Appendix. Limits and scaling of the even-quantum progression

A.1 Premises and dimensional analysis

A vibration of mass m, coordinate Q and momentum p has the potential mω_g²Q²/2 in the lower electronic state and, apart from a constant, mω_e²Q²/2 in the upper one. We assume Born–Oppenheimer separation, a nonzero transition moment independent of Q, and no mixing between modes. Absorption starts from the vibrational ground state, except where a temperature is stated. Line v lies at E = vħω_e above the origin line and has the weight P_v = |⟨v_e|0_g⟩|². With the photon-frequency factor divided out, the intensities obey I(v)/I(0) = P_v/P_0.

The four quantities m, ħ, ω_g and ω_e span three dimensions and leave one dimensionless group, written in three ways:

ρ = ω_e/ω_g,  s = −(1/2) ln ρ,  r = tanh s = (ω_g − ω_e)/(ω_g + ω_e).

The weights are therefore functions of ρ. At fixed force constants, a change of mass leaves them unchanged and scales the spacings as 1/√m.

A.2 Weights and moments

The annihilation operators a_j = (mω_jQ + ip)/√(2mħω_j), with j = g or e, satisfy a_g = a_e cosh s + a_e† sinh s. For c_v = ⟨v_e|0_g⟩, the condition a_g|0_g⟩ = 0 gives c_1 = 0 and √(v + 1) c_(v+1) = −r√v c_(v−1). Odd lines thus vanish, and

P_2n/P_0 = (2n)! r²ⁿ/[4ⁿ(n!)²].  (A1)

The binomial series sums these ratios to 1/√(1 − r²), so normalisation gives

P_0 = √(1 − r²) = 1/cosh s = 2√(ω_gω_e)/(ω_g + ω_e).  (A2)

Differentiating G(z) = Σ P_v zᵛ = √[(1 − r²)/(1 − r²z²)] at z = 1 yields the mean number of quanta created,

N = ⟨v⟩ = sinh²s = (ω_g − ω_e)²/(4ω_gω_e),  (A3)

and the variance 2N(N + 1). The centroid and standard deviation of the band are

⟨E⟩ = ħ(ω_g − ω_e)²/(4ω_g),  σ = ħ|ω_g² − ω_e²|/(2√2 ω_g).  (A4)

The weights are invariant under ρ → 1/ρ, which reverses the sign of r.

A.3 Weak distortion

For |s| ≪ 1, expansion through fourth order gives

P_0 = 1 − s²/2 + 5s⁴/24 + …
P_2 = s²/2 − 7s⁴/12 + …
P_4 = 3s⁴/8 + …
N = s² + s⁴/3 + …

At leading order, the weight lost by the origin is quadratic in the frequency change and goes to v = 2.

A.4 Strong distortion and crossovers

For ρ ≪ 1, (A2) and (A3) become

P_0 = 2√ρ (1 − ρ + …),  N = 1/(4ρ) − 1/2 + ρ/4.

For n ≫ 1, Stirling's formula turns (A1) into

P_2n = P_0 exp(−n/n_c) [1 − 1/(8n) + …]/√(πn),

where n_c = −1/(2 ln|r|) = (1 − ρ²/3 + …)/(4ρ). The progression falls as 1/√n for 1 ≪ n ≪ n_c and is cut off exponentially beyond n_c.

As ρ → 0 at fixed E = 2nħω_e > 0, the weight per unit energy, P_2n/(2ħω_e), tends to

w(E) = exp(−E/ε)/√(πεE),  ε = ħω_g/2.

This is the distribution of the kinetic energy p²/2m in the initial state, whose momentum is Gaussian with variance mħω_g/2. For ρ → ∞ at fixed E/ε, the inversion symmetry gives the same form with ε = ħω_e²/(2ω_g). The width ε/√2 thus saturates on softening and grows as ω_e² on stiffening.

Two crossovers separate weak from strong distortion. The mean N reaches 1 at |sinh s| = 1, or ρ = 3 ∓ 2√2 (0.172 and 5.83). The origin keeps half the weight at cosh s = 2, or ρ = 7 ∓ 4√3 (0.0718 and 13.9). It remains the strongest line at every ρ, because P_(2n+2)/P_2n = r²(2n + 1)/(2n + 2) < 1.

The plot below shows P_0, P_2 and P_4 from (A1) and (A2) for a mode that softens, with the crossovers marked at ρ = 0.172 and 0.0718; stiffening gives the mirror image under ρ → 1/ρ. As ρ decreases from 1, the origin loses weight steadily, while P_2 and P_4 rise from zero and pass through maxima without overtaking it. For ρ ≪ 1, all three fall as √ρ as the weight spreads over ever more lines.

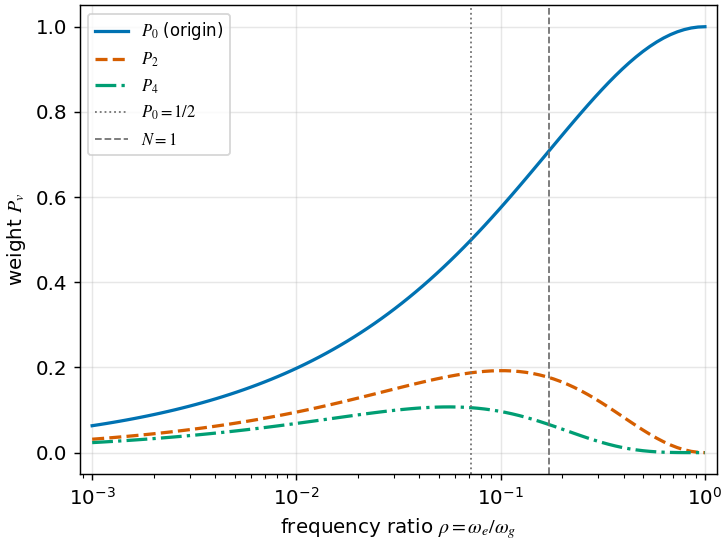

A.5 Temperature

A thermal initial state adds the group x = ħω_g/(k_BT). Parity still restricts v_e − v_g to even values. Inserting a_e = a_g cosh s − a_g† sinh s into ⟨a_e†a_e⟩, with ⟨a_g²⟩ = 0 and ⟨v_g⟩ = 1/(eˣ − 1), gives

N_T = ⟨v_e − v_g⟩ = N(2⟨v_g⟩ + 1) = N coth(x/2).

For x ≫ 1 this is N(1 + 2e⁻ˣ + …), and for x ≪ 1 it is (2N/x)(1 + x²/12 + …). The leading terms cross at T* = ħω_g/(2k_B).

A.6 Degeneracy

For M independent modes with the same pair of frequencies, the generating function of the total number of quanta is G raised to the power M. A degenerate pair therefore has the geometric weights (1 − r²)r²ⁿ. In general I(2)/I(0) = Mr²/2 = λ, so the two-quantum line overtakes the origin at M = 2/r². For large M at fixed λ,

M ln G = λ(z² − 1) + (λ²/M)(z⁴ − 1) + …,

whose first term generates a Poisson distribution of pairs of quanta with mean λ.

A.7 Numbers for a model mode

Take an out-of-plane vibration of a model planar process-gas molecule, with assumed wavenumbers of 400 cm⁻¹ in the lower state and 240 cm⁻¹ in the upper. Then ρ = 0.600, r = 0.250 and s = 0.255, on the weak side of both crossovers. The model's first lines are:

v = 0: at the origin, weight 0.968
v = 2: at 480 cm⁻¹, weight 0.0303, I(2)/I(0) = 0.03125
v = 4: at 960 cm⁻¹, weight 0.00142, I(4)/I(0) = 0.00146

The mean is N = 0.06667, against 0.06524 from s² and 0.06665 with the first correction. The centroid lies 16 cm⁻¹ above the origin, and σ corresponds to 90.5 cm⁻¹. The thermal crossover is T* = 288 K, and at 300 K the mean rises to N_T = 0.0896. If the mode is doubly degenerate, the origin at zero temperature has the weight 0.9375, and I(2)/I(0) doubles to 0.0625.